# Gravity-driven slip of an edge-supported wafer

I want the largest radius of a horizontal (001) diamond-cubic wafer, held at its rim, that carries its own weight without dislocation slip. The plan is to find the bending stress, resolve it on all twelve slip systems, locate the worst point and set the shear there equal to the critical value.

## Premises and conventions

1. The wafer is a circular plate of radius $R$, thickness $t$ and density $\rho$, at rest and at uniform temperature. It is free of stress before gravity $g$ acts.
2. The rim rests on a continuous, frictionless ring, so the support supplies a vertical force but no bending moment and no in-plane force.
3. I use linear thin-plate theory: normals to the mid-plane stay straight and normal, and the mid-plane is unstretched. The plate is elastically isotropic, with Young's modulus $E$ and Poisson ratio $0\le\nu\le 1/2$. The resolved shear is computed from the in-plane bending stresses.
4. Slip starts when the magnitude of the resolved shear stress on any $\{111\}\langle110\rangle$ system reaches $\tau_c$, taken equal for all systems and both signs.

I measure $z$ downward from the mid-plane and count the deflection $w(r)$ positive downward. Tension is positive. The load per area is the weight of a column of height $t$,
$$q=\rho g t .$$

## From deflection to moments

A straight normal tilts by $w'$, which gives the radial displacement $u_r=-z\,w'$. The strains are therefore
$$\varepsilon_r=-z\,w'',\qquad \varepsilon_\theta=\frac{u_r}{r}=-\frac{z\,w'}{r}.$$
Plane-stress elasticity gives $\sigma_r=E(\varepsilon_r+\nu\varepsilon_\theta)/(1-\nu^2)$, and the same with the indices exchanged. The moments per length, $M=\int_{-t/2}^{t/2}\sigma z\,dz$, become
$$M_r=-D\left(w''+\frac{\nu w'}{r}\right),\qquad M_\theta=-D\left(\frac{w'}{r}+\nu w''\right),\qquad D=\frac{Et^3}{12(1-\nu^2)} .$$
Since each stress is linear in $z$, it follows from its moment as $\sigma=12Mz/t^3$. Its largest magnitude is at the surfaces, and on the lower one
$$\sigma=\frac{6M}{t^2}.$$

## Equilibrium

A concentric disc of radius $r$ weighs $\pi r^2 q$. Its edge, of length $2\pi r$, must carry this weight, so the upward shear force per length on that edge is $V=qr/2$.

Next I balance moments on a small sector between $r$ and $r+dr$ with opening angle $d\theta$:

- The radial moments on its two curved faces differ by $d(rM_r)\,d\theta$.
- The hoop moments on its two straight faces are turned by $d\theta$ against each other and leave $-M_\theta\,dr\,d\theta$.
- The shear forces form a couple $V r\,d\theta\,dr$.
- The sector's own weight enters at second order in $dr$ and drops out.

Hence
$$\frac{d(rM_r)}{dr}-M_\theta=-\frac{q r^2}{2}.$$
I insert the moments. The terms in $\nu w''$ cancel, and division by $-Dr$ leaves
$$w'''+\frac{w''}{r}-\frac{w'}{r^2}=\frac{d}{dr}\left[\frac1r\frac{d(rw')}{dr}\right]=\frac{qr}{2D}.$$
Two integrations give
$$w'=\frac{qr^3}{16D}+\frac{C_1r}{2}+\frac{C_2}{r}.$$
A smooth centre needs $w'(0)=0$, so $C_2=0$. Then
$$M_r=-\frac{(3+\nu)qr^2}{16}-\frac{D(1+\nu)C_1}{2}.$$
The rim carries no moment, $M_r(R)=0$, which fixes $-D(1+\nu)C_1/2=(3+\nu)qR^2/16$. The two moments are
$$M_r=\frac{q}{16}(3+\nu)(R^2-r^2),\qquad M_\theta=\frac{q}{16}\left[(3+\nu)R^2-(1+3\nu)r^2\right].$$

I check the prefactor by cutting the wafer along a diameter. About the cut, the rim reaction $qR/2$ per length has moment $qR^3$ and the weight of the half-disc has moment $2qR^3/3$. The difference, $qR^3/3$, must be carried by the cut. Indeed,
$$2\int_0^R M_\theta\,dr=\frac q8\left[(3+\nu)-\frac{1+3\nu}{3}\right]R^3=\frac{qR^3}{3}.$$

## Stress at the lower surface

With $q=\rho gt$ and the abbreviation $K=3\rho g/(8t)$,
$$\sigma_r=K(3+\nu)(R^2-r^2),\qquad \sigma_\theta=K\left[(3+\nu)R^2-(1+3\nu)r^2\right].$$
At the centre both equal
$$\sigma_0=\frac{3(3+\nu)\rho gR^2}{8t}.$$
The weight contributes a factor $t$ and the bending resistance a factor $t^{-2}$, which leaves $1/t$. The modulus $E$ has cancelled.

## Resolving the stress on the slip systems

I take $x\parallel[100]$, $y\parallel[010]$ and $z\parallel[001]$. For a unit plane normal $\mathbf n$ and unit slip direction $\mathbf s$, the resolved shear is $\tau=\mathbf s\cdot\boldsymbol\sigma\,\mathbf n$. On the plane $(111)$ the three directions give

| Slip direction | $\sqrt6\,\tau$ |
|---|---|
| $[1\bar10]$ | $\sigma_{xx}-\sigma_{yy}$ |
| $[01\bar1]$ | $\sigma_{yy}+\sigma_{xy}$ |
| $[10\bar1]$ | $\sigma_{xx}+\sigma_{xy}$ |

The other three planes follow by reversing the $x$ axis, the $y$ axis or both. This can change the sign of $\sigma_{xy}$ and leaves $\sigma_{xx}$ and $\sigma_{yy}$ alone.

At the centre $\sigma_{xx}=\sigma_{yy}=\sigma_0$ and $\sigma_{xy}=0$. Four systems, those with $\mathbf s$ in the wafer plane, feel no shear. The other eight feel
$$|\tau|=\frac{\sigma_0}{\sqrt6},$$
that is, 0.408 times the biaxial stress.

## Is the centre the worst point?

Away from the centre the stress is no longer equibiaxial, so I have to check this. Let $m=(\sigma_\theta+\sigma_r)/2$ and $\delta=(\sigma_\theta-\sigma_r)/2$:
$$m=K\left[(3+\nu)R^2-2(1+\nu)r^2\right],\qquad \delta=K(1-\nu)r^2 .$$
At azimuth $\varphi$ from $[100]$,
$$\sigma_{xx}=m-\delta\cos2\varphi,\quad \sigma_{yy}=m+\delta\cos2\varphi,\quad \sigma_{xy}=-\delta\sin2\varphi .$$

**Eight systems with an out-of-plane slip direction.** Here $\sqrt6\,\tau$ is, up to an overall sign, $m+\delta(\pm\cos2\varphi\pm\sin2\varphi)$, which lies between $m-\sqrt2\,\delta$ and $m+\sqrt2\,\delta$. The upper bound is
$$m+\sqrt2\,\delta=K\left\{(3+\nu)R^2-\left[(2-\sqrt2)+(2+\sqrt2)\nu\right]r^2\right\}.$$
The square bracket is positive, so this bound falls as $r$ grows and is largest at $r=0$. The lower bound also falls with $r$ and ends at the rim at $-(\sqrt2-1)(1-\nu)KR^2$. Its magnitude there is below $KR^2$, hence below the central value $(3+\nu)KR^2$.

**Four systems with an in-plane slip direction.** Here $\sqrt6\,|\tau|\le2\delta\le2(1-\nu)KR^2\le2KR^2$, again below $(3+\nu)KR^2$.

So the centre of the surface carries the largest resolved shear in the wafer. The upper surface has the opposite signs and the same magnitudes.

## Slip-free radius

The largest resolved shear is
$$\tau_{\max}=\frac{\sigma_0}{\sqrt6}=\frac{\sqrt6\,(3+\nu)\rho gR^2}{16\,t}.$$
Setting $\tau_{\max}=\tau_c$ gives the limiting radius
$$\boxed{R_{\max}=\sqrt{\frac{16\,t\,\tau_c}{\sqrt6\,(3+\nu)\rho g}}}\;\propto\sqrt{t\,\tau_c}$$
at fixed $\rho$, $g$ and $\nu$. Under the premises above, the wafer is free of slip for $R<R_{\max}$. At fixed radius the same condition reads $t>t_{\min}$, with
$$t_{\min}=\frac{\sqrt6\,(3+\nu)\rho gR^2}{16\,\tau_c}.$$
Doubling the radius therefore calls for four times the thickness at the same $\tau_c$. The Poisson ratio matters little by comparison: going from $\nu=0$ to $\nu=1/2$ raises $\tau_{\max}$ by a factor $7/6$.

## Numerical illustration

I take a model (001) wafer with the dimensions of a silicon wafer: diameter 300 mm, thickness 0.775 mm, at 1200 °C and $g=$ 9.81 m/s². The material parameters are assumed: density 2300 kg/m³, Poisson ratio 0.2 and, at this temperature, a critical resolved shear stress of 0.5 MPa. Temperature enters through $\tau_c$.

| Quantity | Value |
|---|---|
| Central biaxial stress $\sigma_0$ | 0.786 MPa |
| Largest resolved shear $\tau_{\max}$ | 0.321 MPa |
| Ratio $\tau_{\max}/\tau_c$ | 0.642 |
| Slip-free radius $R_{\max}$ at this thickness | 187 mm |
| Smallest thickness $t_{\min}$ at this diameter | 0.497 mm |

The model wafer's radius of 150 mm lies below $R_{\max}$, so it does not slip under its own weight. With the same density and Poisson ratio, it would start to slip if $\tau_c$ fell to 0.321 MPa.

The slip-free radius $R_{\max}$ is compared with the model wafer's radius of 150 mm as the thickness varies, for $\tau_c$ of 0.25, 0.5 and 1 MPa, with $\rho=$ 2300 kg/m³, $\nu=$ 0.2 and $g=$ 9.81 m/s² held fixed. At the model wafer's thickness of 0.775 mm, the curves for the two larger values of $\tau_c$ lie above its radius, while the one for the smallest lies below it, so there the wafer would slip. Each curve crosses the wafer's radius at the smallest thickness $t_{\min}$ for that $\tau_c$.

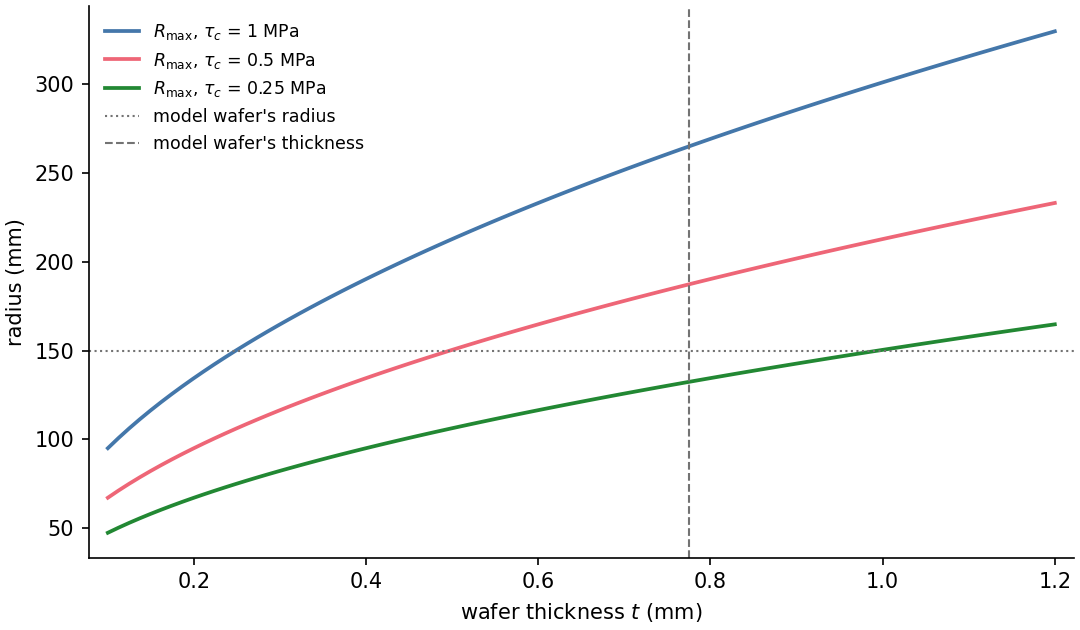

